# Generalised Hermitian eigenproblem and symmetric orthogonalisation

## Premises and conventions

**P1.** The scalar product $\langle f|g\rangle$ of a complex Hilbert space is antilinear in $f$ and linear in $g$. A dagger denotes the conjugate transpose, and $\mathbf 1$ is the unit matrix.

**P2.** The functions $\chi_1,\dots,\chi_n$ are finite in number and linearly independent. They span a subspace $\mathcal M$ and need not be orthogonal.

**P3.** The linear operator $\hat H$ is defined on $\mathcal M$ and is Hermitian there: $\langle f|\hat Hg\rangle=\langle\hat Hf|g\rangle$ for all $f,g$ in $\mathcal M$.

The Hamiltonian matrix and the overlap matrix are

$$H_{\mu\nu}=\langle\chi_\mu|\hat H\chi_\nu\rangle,\qquad S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle .$$

We use the spectral theorem: a finite Hermitian matrix has real eigenvalues and an orthonormal basis of eigenvectors, so that a unitary matrix diagonalises it.

## (a) Derive $Hc=ESc$ from the variational principle

**Step 1. Both matrices are Hermitian.** By P1, $S_{\nu\mu}^*=\langle\chi_\mu|\chi_\nu\rangle=S_{\mu\nu}$. By P1 and P3, $H_{\nu\mu}^*=\langle\hat H\chi_\mu|\chi_\nu\rangle=H_{\mu\nu}$.

**Step 2. The overlap matrix is positive definite.** Write a function of $\mathcal M$ as $\psi=\sum_\mu c_\mu\chi_\mu$ and collect the coefficients in a column $c$. Then

$$c^\dagger Sc=\sum_{\mu,\nu}c_\mu^*\langle\chi_\mu|\chi_\nu\rangle c_\nu=\|\psi\|^2 .$$

By P2, $c\neq0$ implies $\psi\neq0$, and hence $c^\dagger Sc>0$.

**Step 3. Make the energy stationary.** For $c\neq0$ the Rayleigh quotient

$$\mathcal E(c)=\frac{\langle\psi|\hat H\psi\rangle}{\langle\psi|\psi\rangle}=\frac{c^\dagger Hc}{c^\dagger Sc}\tag{1}$$

is defined and real, by Steps 1 and 2. Replace $c$ by $c+\varepsilon d$, with $\varepsilon$ real and $d$ an arbitrary complex column. The quotient rule gives

$$\left.\frac{d\mathcal E}{d\varepsilon}\right|_{\varepsilon=0}=\frac{d^\dagger(H-\mathcal ES)c+c^\dagger(H-\mathcal ES)d}{c^\dagger Sc}=\frac{2\,\mathrm{Re}\left[d^\dagger(H-\mathcal ES)c\right]}{c^\dagger Sc}.$$

At a stationary point this vanishes for every $d$. The choice $d=(H-\mathcal ES)c$ makes the numerator twice the squared length of that column, so the column is zero. With $E$ for the stationary value,

$$Hc=ESc,\qquad c\neq0 .\tag{2}$$

Conversely, multiplying (2) from the left by $c^\dagger$ shows that $E=\mathcal E(c)$, and the derivative then vanishes for every $d$. The stationary points of (1) are therefore the solutions of (2). The values of $E$ for which a nonzero solution exists are the roots of the secular equation $\det(H-ES)=0$.

## (b) Construct $S^{1/2}$ and $S^{-1/2}$

**Step 4. Existence.** By the spectral theorem,

$$S=U\,\mathrm{diag}(\sigma_1,\dots,\sigma_n)\,U^\dagger$$

with $U$ unitary. If $u_i$ is column $i$ of $U$, then $\sigma_i=u_i^\dagger Su_i>0$ by Step 2. Taking the positive square roots, define

$$S^{1/2}=U\,\mathrm{diag}\big(\sigma_i^{1/2}\big)\,U^\dagger,\qquad X\equiv S^{-1/2}=U\,\mathrm{diag}\big(\sigma_i^{-1/2}\big)\,U^\dagger .\tag{3}$$

Both matrices are Hermitian and positive definite. In a product of such matrices the inner factors $U^\dagger U$ cancel and the diagonal entries multiply, which gives

$$S^{1/2}S^{1/2}=S,\qquad XS^{1/2}=S^{1/2}X=\mathbf 1,\qquad XS=SX=S^{1/2},\qquad XSX=\mathbf 1 .\tag{4}$$

**Step 5. Uniqueness.** Choose a polynomial $f$ with $f(\sigma_i)=\sigma_i^{1/2}$ for all $i$; Lagrange interpolation through the distinct eigenvalues supplies one. Let $Y$ be any Hermitian positive definite matrix with $Y^2=S$. An eigenvector of $Y$ with eigenvalue $y>0$ is an eigenvector of $S$ with eigenvalue $y^2$, so $f(S)$ multiplies it by $f(y^2)=y$. Thus $Y$ and $f(S)$ agree on a basis, and $Y=f(S)$.

The positive definite square root and its inverse are therefore fixed by $S$. They do not depend on the phases or the order of the columns of $U$, or on the choice of those columns within a degenerate eigenspace.

## (c) Reduce the problem to an ordinary eigenproblem

**Step 6. Equivalence.** Define

$$\tilde c=S^{1/2}c,\qquad \tilde H=XHX=S^{-1/2}HS^{-1/2}.$$

By (4), $H=S^{1/2}\tilde HS^{1/2}$, so for every complex number $E$

$$H-ES=S^{1/2}\big(\tilde H-E\,\mathbf 1\big)S^{1/2}.\tag{5}$$

Apply this to $c$ to obtain $(H-ES)c=S^{1/2}(\tilde H-E\,\mathbf 1)\tilde c$. Since $S^{1/2}$ is invertible, the vanishing of $(H-ES)c$ is equivalent to that of $(\tilde H-E\,\mathbf 1)\tilde c$, and $c\neq0$ is equivalent to $\tilde c\neq0$. Hence

$$\boxed{Hc=ESc\iff\tilde H\tilde c=E\tilde c,\qquad c=S^{-1/2}\tilde c .}\tag{6}$$

The determinant of (5) is

$$\det(H-ES)=\det S\;\det\big(\tilde H-E\,\mathbf 1\big).$$

Because $\det S=\prod_i\sigma_i>0$, the secular polynomial has degree $n$, and the two problems have the same roots with the same multiplicities.

**Step 7. The roots are real.** Since $X$ and $H$ are Hermitian,

$$\tilde H^\dagger=X^\dagger H^\dagger X^\dagger=XHX=\tilde H .$$

By the spectral theorem its eigenvalues $E_1\le\dots\le E_n$ are real, and there is a unitary matrix $V$ with

$$\tilde HV=V\Lambda,\qquad \Lambda=\mathrm{diag}(E_1,\dots,E_n).$$

By Step 6 these $n$ real numbers are all the roots of the secular equation.

**Step 8. Normalisation of the eigenvectors.** Put $C=XV$. By (6), column $m$ of $C$, written $c^{(m)}$, solves (2) with $E=E_m$. From (4),

$$C^\dagger SC=V^\dagger XSXV=V^\dagger V=\mathbf 1,$$

$$HC=S^{1/2}\tilde HV=S^{1/2}V\Lambda=SC\Lambda .$$

Multiplying the second line from the left by $C^\dagger$ and using the first gives $C^\dagger HC=\Lambda$. Altogether,

$$\boxed{HC=SC\Lambda,\qquad C^\dagger SC=\mathbf 1,\qquad C^\dagger HC=\Lambda .}\tag{7}$$

The functions $\psi_m=\sum_\mu C_{\mu m}\chi_\mu$ have the scalar products $\langle\psi_l|\psi_m\rangle=(C^\dagger SC)_{lm}=\delta_{lm}$, so they form an orthonormal basis of $\mathcal M$. The corresponding completeness relation is

$$CC^\dagger=XVV^\dagger X=S^{-1}.$$

For any two solutions of (2), letting $H$ act to the left and to the right in $c^{(l)\dagger}Hc^{(m)}$ gives

$$(E_l-E_m)\,c^{(l)\dagger}Sc^{(m)}=0 .$$

Orthogonality with respect to $S$ is thus forced when the roots differ. Within a degenerate root it is a choice, as is the normalisation, and taking $V$ unitary makes both choices.

**Step 9. The lowest root is the minimum.** The matrix $C$ is invertible, so any column can be written $c=Cw$. Inserting (7) into (1),

$$\mathcal E=\frac{\sum_mE_m|w_m|^2}{\sum_m|w_m|^2}.$$

This is a mean of the roots with non-negative weights. It lies between $E_1$ and $E_n$, and it equals $E_1$ at $c=c^{(1)}$. If in addition $\hat H$ is self-adjoint and bounded below, the Rayleigh–Ritz principle states that no Rayleigh quotient lies below the bottom $E_0$ of its spectrum. Under this further premise,

$$E_0\le E_1 .\tag{8}$$

**Step 10. A shift of the energy zero.** Adding a real constant $\lambda$ to $\hat H$ replaces $H$ by $H+\lambda S$. By (4), $\tilde H$ becomes $\tilde H+\lambda\,\mathbf 1$. Every root moves by $\lambda$, while the eigenvectors and the off-diagonal elements of $\tilde H$ are unchanged.

**Step 11. The role of positive definiteness.** The proofs of (6) and (7) used that $H$ is Hermitian and $S$ is Hermitian positive definite, so they hold for every such pair of finite matrices. A Hermitian invertible $S$ is not sufficient. For

$$H=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad S=\begin{pmatrix}1&0\\0&-1\end{pmatrix}$$

the secular polynomial is $-E^2-1$, whose roots are $\pm i$.

## (d) Interpret the transformation as a change of basis

**Step 12. The symmetrically orthogonalised functions.** Define

$$\phi_\mu=\sum_\nu\chi_\nu X_{\nu\mu}.\tag{9}$$

Using $X^\dagger=X$ and (4),

$$\langle\phi_\mu|\phi_\nu\rangle=(XSX)_{\mu\nu}=\delta_{\mu\nu},\qquad\langle\phi_\mu|\hat H\phi_\nu\rangle=(XHX)_{\mu\nu}=\tilde H_{\mu\nu}.$$

Moreover, $c=X\tilde c$ gives $\sum_\mu c_\mu\chi_\mu=\sum_\mu\tilde c_\mu\phi_\mu$. The two sides of (6) therefore describe the same function $\psi$, once in the original basis and once in an orthonormal one. The construction (9) is called symmetric, or Löwdin, orthogonalisation.

**Step 13. These functions are the closest orthonormal set.** Any orthonormal basis of $\mathcal M$ has the form $\theta_\mu=\sum_\nu\chi_\nu T_{\nu\mu}$ with $T^\dagger ST=\mathbf 1$. The matrix $W=S^{1/2}T$ then satisfies $W^\dagger W=\mathbf 1$, so $T=XW$ with $W$ unitary. Measure the distance from the original functions by

$$D=\sum_\mu\|\theta_\mu-\chi_\mu\|^2 .$$

Since $\langle\chi_\mu|\theta_\mu\rangle=(ST)_{\mu\mu}=(S^{1/2}W)_{\mu\mu}$, expansion of the squares gives

$$D=n+\mathrm{tr}\,S-2\,\mathrm{Re}\,\mathrm{tr}\big(S^{1/2}W\big).$$

Insert (3) and use the cyclic property of the trace, with the unitary matrix $Q=U^\dagger WU$:

$$\mathrm{Re}\,\mathrm{tr}\big(S^{1/2}W\big)=\sum_i\sigma_i^{1/2}\,\mathrm{Re}\,Q_{ii}\le\sum_i\sigma_i^{1/2}.$$

The inequality holds because each column of $Q$ has unit length. As every $\sigma_i$ is positive, equality requires $Q_{ii}=1$ for all $i$, which forces $Q=\mathbf 1$ and $W=\mathbf 1$. The set (9) is therefore the unique minimiser, with

$$D_{\min}=\sum_i\big(1-\sigma_i^{1/2}\big)^2 .\tag{10}$$

## (e) Solve the problem for two equivalent functions

**Step 14. Form of the matrices.** Call two normalised functions equivalent if they are exchanged by a unitary operator that commutes with $\hat H$. Such an operator preserves scalar products and matrix elements of $\hat H$, so $H_{11}=H_{22}$, $H_{12}=H_{21}$ and $S_{12}=S_{21}$. Together with Step 1, these equalities make all the elements real:

$$H=\begin{pmatrix}\alpha&\beta\\\beta&\alpha\end{pmatrix},\qquad S=\begin{pmatrix}1&s\\s&1\end{pmatrix}.$$

Both matrices have the eigenvectors $(1,1)^{\mathsf T}$ and $(1,-1)^{\mathsf T}$. With

$$U=\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix}$$

we have $U^\dagger SU=\mathrm{diag}(1+s,\,1-s)$ and $U^\dagger HU=\mathrm{diag}(\alpha+\beta,\,\alpha-\beta)$. Positive definiteness of $S$ means $|s|<1$.

**Step 15. The inverse square root.** Multiplying out (3),

$$X=\begin{pmatrix}p&q\\q&p\end{pmatrix},\qquad p=\frac12\left(\frac1{\sqrt{1+s}}+\frac1{\sqrt{1-s}}\right),\qquad q=\frac12\left(\frac1{\sqrt{1+s}}-\frac1{\sqrt{1-s}}\right).\tag{11}$$

The orthonormal functions are $\phi_1=p\chi_1+q\chi_2$ and $\phi_2=q\chi_1+p\chi_2$. The operator that exchanges $\chi_1$ and $\chi_2$ also exchanges $\phi_1$ and $\phi_2$, so they are again equivalent.

**Step 16. The roots.** The matrix $U$ diagonalises each of the three factors of $\tilde H=XHX$. The eigenvalues of $\tilde H$ are therefore the products $(1\pm s)^{-1/2}(\alpha\pm\beta)(1\pm s)^{-1/2}$:

$$\boxed{E_+=\frac{\alpha+\beta}{1+s},\qquad E_-=\frac{\alpha-\beta}{1-s}.}\tag{12}$$

The subscript gives the sign that the eigenfunction acquires under the exchange. The secular determinant yields the same roots, since it factorises as a difference of squares:

$$(\alpha-E)^2-(\beta-Es)^2=\big[\alpha+\beta-E(1+s)\big]\big[\alpha-\beta-E(1-s)\big].$$

**Step 17. The eigenvectors.** Ordering the columns as $+,-$, we may take $V=U$. Then $C=XU=U\,\mathrm{diag}\big((1+s)^{-1/2},(1-s)^{-1/2}\big)$, that is,

$$C=\begin{pmatrix}N_+&N_-\\N_+&-N_-\end{pmatrix},\qquad N_\pm=\frac1{\sqrt{2(1\pm s)}},\qquad\psi_\pm=N_\pm(\chi_1\pm\chi_2)=\frac{\phi_1\pm\phi_2}{\sqrt2}.\tag{13}$$

The diagonal elements of $C^\dagger SC$ are $2N_\pm^2(1\pm s)=1$, and the off-diagonal elements are $N_+N_-(1-s+s-1)=0$, in agreement with (7).

**Step 18. The transformed matrix and the order of the levels.** The matrix $\tilde H=U\,\mathrm{diag}(E_+,E_-)\,U^\dagger$ has the diagonal elements $\tilde\alpha=(E_++E_-)/2$ and the off-diagonal elements $\tilde\beta=(E_+-E_-)/2$. Bringing (12) to a common denominator,

$$\tilde\alpha=\frac{\alpha-s\beta}{1-s^2},\qquad\tilde\beta=\frac{\beta-s\alpha}{1-s^2},\qquad E_\pm=\tilde\alpha\pm\tilde\beta .\tag{14}$$

The symmetric level is the lower one when $\beta<s\alpha$. By Step 10, $\tilde\beta$ is independent of the energy zero, whereas $\beta$ changes by $\lambda s$. Subtracting $\alpha$ from (12) gives

$$E_+-\alpha=(1-s)\tilde\beta,\qquad E_--\alpha=-(1+s)\tilde\beta .\tag{15}$$

For $s>0$ and $\tilde\beta<0$, the upper level thus lies farther above $\alpha$ than the lower level lies below it, by the factor $(1+s)/(1-s)$.

## (f) Apply the result to $\mathrm H_2^+$ in a minimal basis

**Step 19. The model.** One nonrelativistic electron moves in the Coulomb field of two point protons, fixed a distance $R$ apart; spin is omitted. Lengths are in units of the Bohr radius $a_0$, energies are in units of the hartree $E_{\mathrm h}$, and $\rho=R/a_0$. With $r_1$ and $r_2$ the distances of the electron from the protons,

$$\hat H=-\frac12\nabla^2-\frac1{r_1}-\frac1{r_2},\qquad\chi_\mu=\frac{e^{-r_\mu}}{\sqrt\pi}\quad(\mu=1,2).$$

This operator is self-adjoint and bounded below by Kato's theorem for Coulomb potentials. It excludes the proton repulsion $1/\rho$, which is added afterwards by Step 10. The two normalised 1s functions are linearly independent for $\rho>0$. Inversion through the midpoint of the protons exchanges them and commutes with $\hat H$, so part (e) applies.

Each basis function satisfies the hydrogen equation $\big(-\tfrac12\nabla^2-1/r_\mu\big)\chi_\mu=-\tfrac12\chi_\mu$. Using it for $\chi_1$ in $H_{11}$ and for $\chi_2$ in $H_{12}$,

$$\alpha=-\frac12-j,\qquad\beta=-\frac s2-k,\tag{16}$$

where $j=\langle\chi_1|r_2^{-1}\chi_1\rangle$ and $k=\langle\chi_1|r_1^{-1}\chi_2\rangle$.

**Step 20. The integrals.** Use the prolate spheroidal coordinates $\xi=(r_1+r_2)/\rho$ and $\eta=(r_1-r_2)/\rho$, with $\xi\ge1$ and $-1\le\eta\le1$. Then $r_1=\rho(\xi+\eta)/2$ and $r_2=\rho(\xi-\eta)/2$. After integration over the azimuth, the volume element is $(\pi\rho^3/4)(\xi^2-\eta^2)\,d\xi\,d\eta$.

Integration by parts gives, for $A_m=\int_1^\infty\xi^me^{-\rho\xi}\,d\xi$,

$$A_0=\frac{e^{-\rho}}\rho,\qquad A_1=e^{-\rho}\left(\frac1\rho+\frac1{\rho^2}\right),\qquad A_2=e^{-\rho}\left(\frac1\rho+\frac2{\rho^2}+\frac2{\rho^3}\right),$$

and, for $B_m=\int_{-1}^1\eta^me^{-\rho\eta}\,d\eta$,

$$B_0=\frac{2\sinh\rho}\rho,\qquad B_1=\frac{2\sinh\rho}{\rho^2}-\frac{2\cosh\rho}\rho .$$

Since $\chi_1\chi_2=e^{-\rho\xi}/\pi$, the overlap is

$$s=\frac{\rho^3}4\int_1^\infty\!d\xi\int_{-1}^1\!d\eta\,(\xi^2-\eta^2)e^{-\rho\xi}=\frac{\rho^3}2\left(A_2-\frac{A_0}3\right)=e^{-\rho}\left(1+\rho+\frac{\rho^2}3\right).\tag{17}$$

In $k$, the factor $1/r_1$ cancels $\xi+\eta$ from the volume element, and the term odd in $\eta$ integrates to zero:

$$k=\frac{\rho^2}2\int_1^\infty\!d\xi\int_{-1}^1\!d\eta\,(\xi-\eta)e^{-\rho\xi}=\rho^2A_1=e^{-\rho}(1+\rho).\tag{18}$$

In $j$, the factor $1/r_2$ cancels $\xi-\eta$, and $\chi_1^2=e^{-\rho(\xi+\eta)}/\pi$:

$$j=\frac{\rho^2}2\int_1^\infty\!d\xi\int_{-1}^1\!d\eta\,(\xi+\eta)e^{-\rho(\xi+\eta)}=\frac{\rho^2}2(A_1B_0+A_0B_1)=\frac1\rho-e^{-2\rho}\left(1+\frac1\rho\right).\tag{19}$$

**Step 21. Numerical illustration.** At $R=2\,a_0$, equations (16) to (19) give:

| Quantity | Value |
|---|---|
| $s$ | 0.58645 |
| $j$ in $E_{\mathrm h}$ | 0.47253 |
| $k$ in $E_{\mathrm h}$ | 0.40601 |
| $\alpha$ in $E_{\mathrm h}$ | -0.97253 |
| $\beta$ in $E_{\mathrm h}$ | -0.69923 |

The eigenvalues of $S$ are $1+s=1.58645$ and $1-s=0.41355$, both positive. From (11) and (14),

$$S^{-1/2}=\begin{pmatrix} 1.17448 & -0.38054 \\ -0.38054 & 1.17448 \end{pmatrix},\qquad\tilde H=\begin{pmatrix} -0.85731 & -0.19646 \\ -0.19646 & -0.85731 \end{pmatrix}E_{\mathrm h}.$$

Each orthogonalised function contains the 1s function of the other proton with a negative coefficient. The summed squared distance (10) from the original pair is $D_{\min}=0.1948$.

The eigenvalues $\tilde\alpha\pm\tilde\beta$ of $\tilde H$, equal to the roots (12), are

$$\boxed{E_+=-1.05377\,E_{\mathrm h},\qquad E_-=-0.66085\,E_{\mathrm h},}$$

and the coefficient matrix (13), which satisfies $C^\dagger SC=\mathbf 1$, is

$$C=\begin{pmatrix} 0.56140 & 1.09957 \\ 0.56140 & -1.09957 \end{pmatrix}.$$

Since $\tilde\beta<0$, the symmetric level is the lower one, and the splitting is $-2\tilde\beta=0.39292\,E_{\mathrm h}$. The lower level lies $0.08124\,E_{\mathrm h}$ below $\alpha$ and the upper level $0.31167\,E_{\mathrm h}$ above it. By (15) the ratio of the larger displacement to the smaller is $(1+s)/(1-s)=3.84$.

Adding the proton repulsion gives the total energies

$$E_++\frac1\rho=-0.55377\,E_{\mathrm h},\qquad E_-+\frac1\rho=-0.16085\,E_{\mathrm h}.$$

A ground-state hydrogen atom and an infinitely distant proton have the energy $-\tfrac12E_{\mathrm h}$ in this model. The antisymmetric state lies above that value, and the symmetric state lies below it by $0.05377\,E_{\mathrm h}$, or 1.46 eV. By (8), the ground state of the fixed-proton Hamiltonian at $R=2\,a_0$, with the repulsion included, therefore lies at least 1.46 eV below the separated atom and proton.

Compared with the energy $\alpha+1/\rho$ of a single 1s function, the antisymmetric total energy $E_-+1/\rho$ is raised by more than the symmetric one $E_++1/\rho$ is lowered, and the plot against $\rho$ shows this asymmetry fading as the overlap decreases, in accordance with (15). All three curves approach the energy $-\tfrac12E_{\mathrm h}$ of the separated atom and proton at large distances. Only the symmetric curve falls below that value, with its minimum at $R=2.49\,a_0$, somewhat beyond the marked distance $R=2\,a_0$ of the numerical illustration.

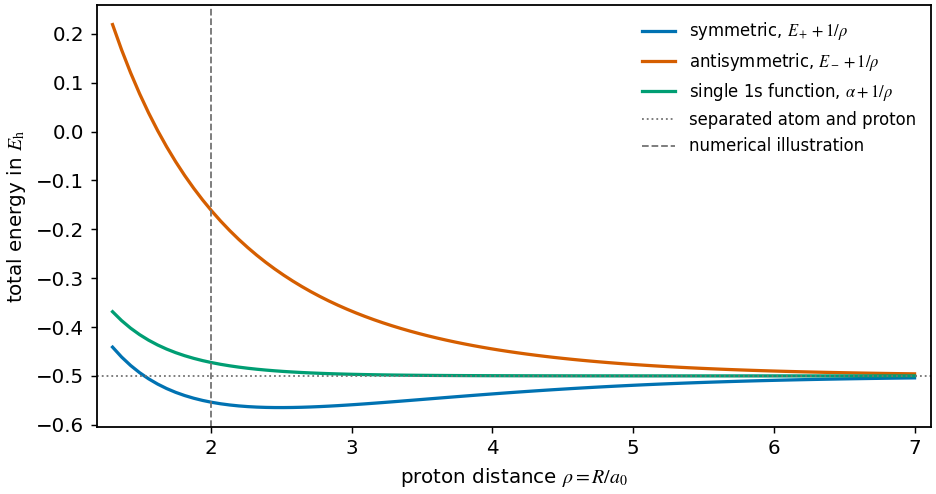

